\section{Anisotropic strain of a coherent m-plane or a-plane film: a one-site model}

\subsection{Lattice, film and conventions}

Let $x$ point along the $a$ direction $[11\bar{2}0]$, $y$ along $[1\bar{1}00]$ and $z$ along the $c$ axis of a hexagonal crystal. An m-plane film has its normal along $y$. Its in-plane strains are $\varepsilon_a$ along $x$ and $\varepsilon_c$ along $z$, and its normal strain is $\varepsilon_n$. Strains are measured from the free film crystal and are positive for stretching; stresses are positive for tension. All relations are of first order in the strains, and the electric field is zero.

The model crystal has one site per cell. Its sites form triangular layers of spacing $a$ in the $xy$ plane, stacked directly above one another with period $d$ along $z$. Three kinds of central spring, all unstretched in the free crystal, join the sites:
\begin{itemize}
\item basal springs $k_1$ of length $a$, three per site;
\item axial springs $k_2$ of length $d$, one per site;
\item oblique springs $k_3$ of length $l=\sqrt{a^2+d^2}$, six per site, each joining a site to a basal neighbour's image in the adjacent layer along $z$.
\end{itemize}
All three spring constants are positive.

Seen from the m-plane, the same crystal is a stack of rectangular nets with periods $a$ and $d$. Successive nets are a height $H=\sqrt{3}\,a/2$ apart and are shifted by $a/2$ along $x$. The volume per site is
\begin{equation}
V=a\,d\,H=\frac{\sqrt{3}}{2}\,a^2 d .
\label{eq:V}
\end{equation}
Of the ten springs per site, four lie within a net: one basal, one axial and two oblique. The other six join a site to the net below. Their vectors, taken upwards, are
\begin{equation}
\mathbf r=\left(\pm\frac a2,\;H,\;\zeta d\right),\qquad \zeta=0,\,1,\,-1 .
\label{eq:bonds}
\end{equation}
The two with $\zeta=0$ are basal springs, and the four with $\zeta=\pm1$ are oblique springs.

The film consists of one clamped net and $N\geq1$ free nets above it. The clamped net has the in-plane periods of a rigid substrate, which are $(1+\varepsilon_a)a$ and $(1+\varepsilon_c)d$. Periodic boundary conditions hold in the plane. For $N=1$ the model has a single mobile site per surface cell.

\subsection{Balance of the surface site}

Let every free net keep the substrate periods and be displaced relative to the net below by $H(\gamma_1,\varepsilon_n,\gamma_2)$. Here $\gamma_1$ and $\gamma_2$ are the engineering shears in the $xy$ and $yz$ planes. A spring with vector $\mathbf r=(x,y,z)$ and length $r$ is then stretched by
\begin{equation}
\delta=\frac{\varepsilon_a x^2+\varepsilon_n y^2+\varepsilon_c z^2+\gamma_1 xy+\gamma_2 yz}{r}.
\label{eq:delta}
\end{equation}
This elongation is even in $\mathbf r$. At a site with nets above and below, springs along $\mathbf r$ and $-\mathbf r$ therefore pull with equal and opposite forces. Such a site is balanced for any values of $\gamma_1$, $\varepsilon_n$ and $\gamma_2$. The springs within a net balance in the same way.

A site of the top net lacks the six upper springs, so the six lower ones must balance by themselves:
\begin{equation}
\sum_{\mathbf r}k\,\delta\,\frac{\mathbf r}{r}=0 .
\label{eq:force}
\end{equation}
The set of vectors in Eq.~(\ref{eq:bonds}) maps onto itself under $x\to-x$ and under $z\to-z$. Terms odd in $x$ or in $z$ thus cancel in the sum. The $x$ component of Eq.~(\ref{eq:force}) reduces to a positive factor times $\gamma_1$, and the $z$ component to a positive factor times $\gamma_2$. Hence $\gamma_1=\gamma_2=0$.

In the $y$ component all six springs share the factor $y=H$. Dividing by it gives
\begin{equation}
\sum_{\mathbf r}\frac{k}{r^2}\left(\varepsilon_a x^2+\varepsilon_n y^2+\varepsilon_c z^2\right)=0 ,
\label{eq:ybalance}
\end{equation}
and with the vectors inserted
\begin{equation}
\left(\frac{k_1}{2}+\frac{k_3a^2}{l^2}\right)(\varepsilon_a+3\varepsilon_n)+\frac{4k_3d^2}{l^2}\,\varepsilon_c=0 .
\label{eq:balance}
\end{equation}
The normal strain follows in closed form:
\begin{equation}
\varepsilon_n=-\frac{\varepsilon_a}{3}-\frac{8k_3d^2}{3\,(k_1l^2+2k_3a^2)}\,\varepsilon_c .
\label{eq:enk}
\end{equation}

The number $N$ of free nets has dropped out, so one mobile site gives the same normal strain as a film of any thickness. The solution is also unique. The energy is a sum of squares of elongations that are linear in the displacements up to a constant, so it is convex, and a configuration without forces is a minimum. A displacement that connects two minima would stretch no spring. Each site of the first free net is tied to the clamped net by springs whose directions span three dimensions, so such a displacement vanishes there. By repetition it vanishes in every net above.

\subsection{Energy density and in-plane stresses}

Each free net adds ten springs per surface cell and a volume $V$. The energy density of the film is therefore
\begin{equation}
w=\frac{1}{2V}\sum_{\text{10 springs}}k\,\delta^2 ,
\label{eq:wdef}
\end{equation}
for every $N$, when the springs inside the clamped net are counted with the substrate. Three combinations with the dimension of a stress describe it:
\begin{equation}
P=\frac{a^2}{V}\left(k_1+\frac{2k_3a^2}{l^2}\right),\quad
Q=\frac{k_3a^2d^2}{l^2V},\quad
S=\frac{d^2}{V}\left(k_2+\frac{6k_3d^2}{l^2}\right).
\label{eq:PQS}
\end{equation}
Summing the ten squares yields
\begin{equation}
\begin{aligned}
w={}&\frac{9P}{16}\left(\varepsilon_a^2+\varepsilon_n^2\right)+\frac{3P}{8}\,\varepsilon_a\varepsilon_n+3Q(\varepsilon_a+\varepsilon_n)\varepsilon_c\\
&+\frac S2\,\varepsilon_c^2+\frac{3P}{16}\,\gamma_1^2+\frac{3Q}{2}\,\gamma_2^2 .
\end{aligned}
\label{eq:w}
\end{equation}
The condition $\partial w/\partial\varepsilon_n=0$ reproduces Eq.~(\ref{eq:enk}), which now reads
\begin{equation}
\varepsilon_n=-\frac{\varepsilon_a}{3}-\frac{8Q}{3P}\,\varepsilon_c .
\label{eq:enPQ}
\end{equation}

The in-plane stresses are $\sigma_a=\partial w/\partial\varepsilon_a$ and $\sigma_c=\partial w/\partial\varepsilon_c$, each taken with the other strains fixed and then evaluated at the balanced $\varepsilon_n$. The six springs between nets contribute to $\sigma_a$ the sum $V^{-1}\sum k\,x^2(\varepsilon_ax^2+\varepsilon_ny^2+\varepsilon_cz^2)/r^2$. They all have $x^2=a^2/4$, so this sum is proportional to the left side of Eq.~(\ref{eq:ybalance}) and vanishes. The stress along $a$ is thus carried by the springs within the nets:
\begin{equation}
\sigma_a=\frac{k_1a^2}{V}\,\varepsilon_a+\frac{2k_3a^2}{l^2V}\left(a^2\varepsilon_a+d^2\varepsilon_c\right)=P\varepsilon_a+2Q\varepsilon_c .
\label{eq:sa}
\end{equation}
No such cancellation occurs along $c$, because the six springs have different values of $z^2$. Inserting Eq.~(\ref{eq:enPQ}) into $\partial w/\partial\varepsilon_c=3Q(\varepsilon_a+\varepsilon_n)+S\varepsilon_c$ gives
\begin{equation}
\sigma_c=2Q\varepsilon_a+\left(S-\frac{8Q^2}{P}\right)\varepsilon_c .
\label{eq:sc}
\end{equation}

\subsection{The general statement}

For a homogeneous film of any hexagonal crystal, Hooke's law for the three normal stresses is
\begin{equation}
\begin{aligned}
\sigma_a&=C_{11}\varepsilon_a+C_{12}\varepsilon_n+C_{13}\varepsilon_c,\\
\sigma_n&=C_{12}\varepsilon_a+C_{11}\varepsilon_n+C_{13}\varepsilon_c,\\
\sigma_c&=C_{13}\varepsilon_a+C_{13}\varepsilon_n+C_{33}\varepsilon_c .
\end{aligned}
\label{eq:hooke}
\end{equation}
Each shear stress is proportional to its own shear strain. Coherence sets the in-plane shear to zero, and the free surface sets the other two shear stresses, and with them their strains, to zero. The remaining surface condition $\sigma_n=0$ gives
\begin{equation}
\varepsilon_n=-\frac{C_{12}\varepsilon_a+C_{13}\varepsilon_c}{C_{11}} .
\label{eq:general}
\end{equation}
Elimination of $\varepsilon_n$ from the other two lines leaves
\begin{equation}
\begin{aligned}
\sigma_a&=\left(C_{11}-\frac{C_{12}^2}{C_{11}}\right)\varepsilon_a+C_{13}\left(1-\frac{C_{12}}{C_{11}}\right)\varepsilon_c,\\
\sigma_c&=C_{13}\left(1-\frac{C_{12}}{C_{11}}\right)\varepsilon_a+\left(C_{33}-\frac{C_{13}^2}{C_{11}}\right)\varepsilon_c .
\end{aligned}
\label{eq:plane}
\end{equation}

For equal in-plane strains $\varepsilon_a=\varepsilon_c=\varepsilon$ the off-diagonal terms cancel in the difference:
\begin{equation}
\sigma_a-\sigma_c=\frac{C_{11}^2-C_{12}^2-C_{11}C_{33}+C_{13}^2}{C_{11}}\,\varepsilon .
\label{eq:diff}
\end{equation}
For $\varepsilon\neq0$ the two stresses therefore differ unless
\begin{equation}
C_{11}(C_{33}-C_{11})=C_{13}^2-C_{12}^2 .
\label{eq:equal}
\end{equation}
An isotropic solid, with $C_{33}=C_{11}$ and $C_{13}=C_{12}$, fulfils this condition. Hexagonal symmetry does not impose it.

An a-plane film has its normal along $x$. Equations~(\ref{eq:hooke}) keep their form when the two basal directions are interchanged. Equations~(\ref{eq:general})--(\ref{eq:equal}) thus hold for the a-plane as well, with $\varepsilon_a$ and $\sigma_a$ replaced by the strain and stress along $[1\bar{1}00]$, the in-plane direction perpendicular to $c$.

\subsection{Comparison of the model with the general statement}

Comparing Eq.~(\ref{eq:w}) with the energy that belongs to Eq.~(\ref{eq:hooke}) identifies the elastic constants of the model:
\begin{equation}
C_{11}=\frac{9P}{8},\quad C_{12}=C_{66}=\frac{3P}{8},\quad C_{13}=C_{44}=3Q,\quad C_{33}=S .
\label{eq:constants}
\end{equation}
They satisfy the hexagonal relation $C_{66}=(C_{11}-C_{12})/2$. With them $C_{12}/C_{11}=1/3$ and $C_{13}/C_{11}=8Q/(3P)$, so Eq.~(\ref{eq:general}) becomes Eq.~(\ref{eq:enPQ}) term by term. Likewise $C_{11}-C_{12}^2/C_{11}=P$, $C_{13}(1-C_{12}/C_{11})=2Q$ and $C_{13}^2/C_{11}=8Q^2/P$, so Eqs.~(\ref{eq:plane}) become Eqs.~(\ref{eq:sa}) and (\ref{eq:sc}).

The general statement has four independent constants where the model has three. The central springs tie $C_{12}$ to $C_{11}$ and $C_{13}$ to $C_{44}$. The model is thus a special case of the general statement.

For equal in-plane strains the model gives
\begin{equation}
\sigma_a-\sigma_c=\left(P-S+\frac{8Q^2}{P}\right)\varepsilon .
\label{eq:modeldiff}
\end{equation}
The axial spring enters through $S$ alone. Changing $k_2$ therefore shifts $\sigma_c$ and leaves $\varepsilon_n$ and $\sigma_a$ as they are. The stresses become equal if $k_2$ can be given a positive value for which $S=P+8Q^2/P$.

\subsection{Numbers for a film matched along $a$}

The setting is an m-plane AlInN film on GaN whose composition makes the $a$ periods of film and substrate equal. The model film stands in for the alloy. Its springs are assumed to reproduce three elastic constants of wurtzite GaN compiled by Oses (2018): $C_{11}=390$ GPa, $C_{33}=398$ GPa and $C_{44}=105$ GPa. The numbers below are results of this model film and not measured properties of AlInN. Through Eq.~(\ref{eq:constants}) the model then has $C_{12}=130$ GPa and $C_{13}=105$ GPa, together with
\begin{equation}
P=347\ \mathrm{GPa},\quad Q=35\ \mathrm{GPa},\quad S=398\ \mathrm{GPa}.
\end{equation}

The assumed periods are $a=3.2$~\AA\ for film and substrate, $d=2.56$~\AA\ for the film and $d_{\mathrm s}=2.60$~\AA\ for the substrate. The period $d$ stands for half the lattice parameter $c$, and the factor of one half cancels in the strain. Solving Eqs.~(\ref{eq:PQS}) for the springs gives
\begin{equation}
k_1=\frac{PV}{a^2}-\frac{2QV}{d^2},\quad
k_2=\frac{SV}{d^2}-\frac{6QV}{a^2},\quad
k_3=\frac{QVl^2}{a^2d^2},
\label{eq:springs}
\end{equation}
with the values $k_1=52.6$ N/m, $k_2=91.3$ N/m and $k_3=19.9$ N/m. All three are positive, as the uniqueness argument requires.

The match along $a$ means $\varepsilon_a=0$. The strain along $c$ is
\begin{equation}
\varepsilon_c=\frac{d_{\mathrm s}}{d}-1=1.56\,\% .
\end{equation}
Equations~(\ref{eq:enPQ}), (\ref{eq:sa}) and (\ref{eq:sc}) reduce to
\begin{equation}
\varepsilon_n=-\frac{8Q}{3P}\,\varepsilon_c,\qquad
\sigma_a=2Q\varepsilon_c,\qquad
\sigma_c=\left(S-\frac{8Q^2}{P}\right)\varepsilon_c ,
\label{eq:matched}
\end{equation}
and give the first line of the table. The film is unstrained along $a$ and yet under tension there, with $\sigma_a/\sigma_c=0.189$. The stored energy $V\sigma_c\varepsilon_c/2$ is 6.40 meV per site. In the general form of Eq.~(\ref{eq:plane}) with $\varepsilon_a=0$, the constant $C_{12}$ enters $\sigma_a$ but neither $\varepsilon_n$ nor $\sigma_c$.

The second line of the table applies an assumed strain of 1\,\% in both directions.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $\varepsilon_a$ (\%) & $\varepsilon_c$ (\%) & $\varepsilon_n$ (\%) & $\sigma_a$ (GPa) & $\sigma_c$ (GPa)\\
\hline
matched along $a$ & 0 & 1.56 & −0.421 & 1.09 & 5.78\\
equal strains & 1 & 1 & −0.603 & 4.17 & 4.40\\
$\sigma_a=0$ & −0.316 & 1.56 & −0.316 & 0 & 5.56\\
\hline
\end{tabular}
\end{center}

In the second line the stress along $c$ exceeds that along $a$ by 0.231 GPa, in agreement with Eq.~(\ref{eq:modeldiff}). Lowering the axial spring from 91.3 N/m to 83.3 N/m removes the difference, since $S$ then equals $P+8Q^2/P$.

The third line keeps $\varepsilon_c$ and removes the stress along $a$. Setting $\sigma_a=0$ in Eq.~(\ref{eq:sa}), or in Eq.~(\ref{eq:plane}), requires
\begin{equation}
\varepsilon_a=-\frac{2Q}{P}\,\varepsilon_c=-\frac{C_{13}}{C_{11}+C_{12}}\,\varepsilon_c .
\label{eq:zero}
\end{equation}
Inserting this into Eq.~(\ref{eq:enPQ}) gives $\varepsilon_n=\varepsilon_a$: the film is then in uniaxial tension along $c$ and contracts equally in both basal directions. With the elastic constants held fixed, the free film must have the period $a/(1+\varepsilon_a)=3.210$~\AA\ along $a$ instead of 3.2~\AA. Zero misfit along $a$ and zero stress along $a$ are therefore two different conditions on an m-plane film with $C_{13}\varepsilon_c\neq0$.

The strain $\varepsilon_a$ is varied in the figure, which shows both in-plane stresses of the model film with $\varepsilon_c=1.56$\,\% and the elastic constants held fixed. The stress $\sigma_a$ crosses zero at $\varepsilon_a=-0.316$\,\% and has already risen to 1.09 GPa where the film is matched along $a$. The stress $\sigma_c$ rises less steeply and stays tensile over the whole range shown.

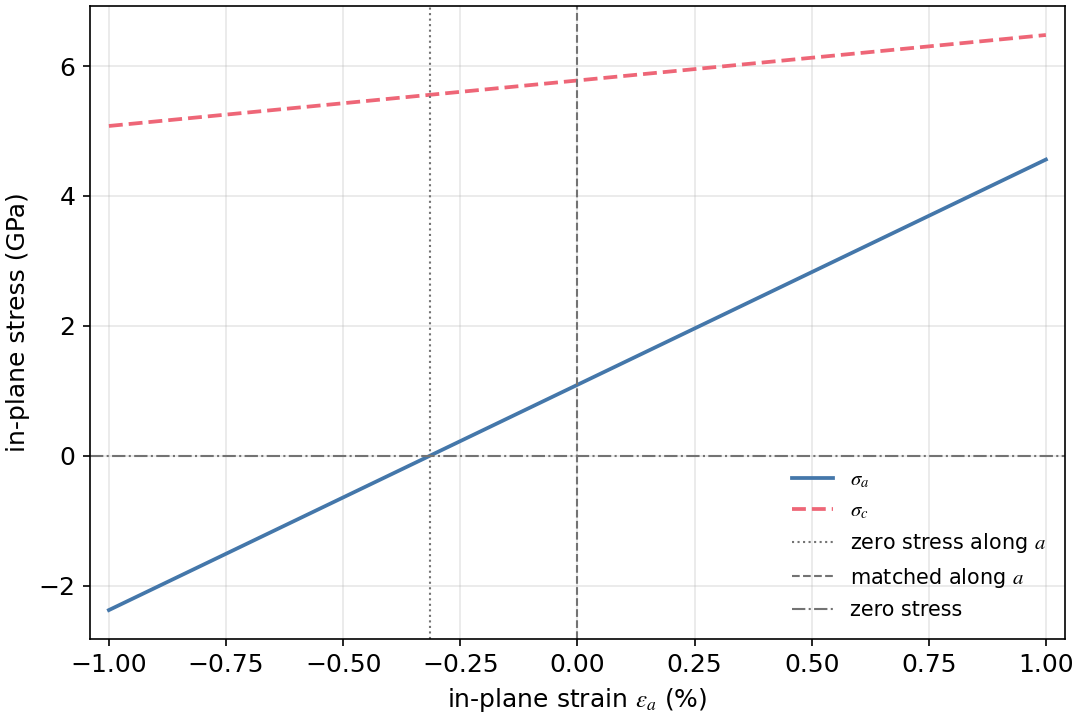

Once $P$, $Q$ and $S$ are fixed, the assumed periods affect the strains and stresses of the matched film through $\varepsilon_c$ alone. All three quantities in Eq.~(\ref{eq:matched}) are proportional to it, so a film with the opposite misfit along $c$ has the opposite signs throughout.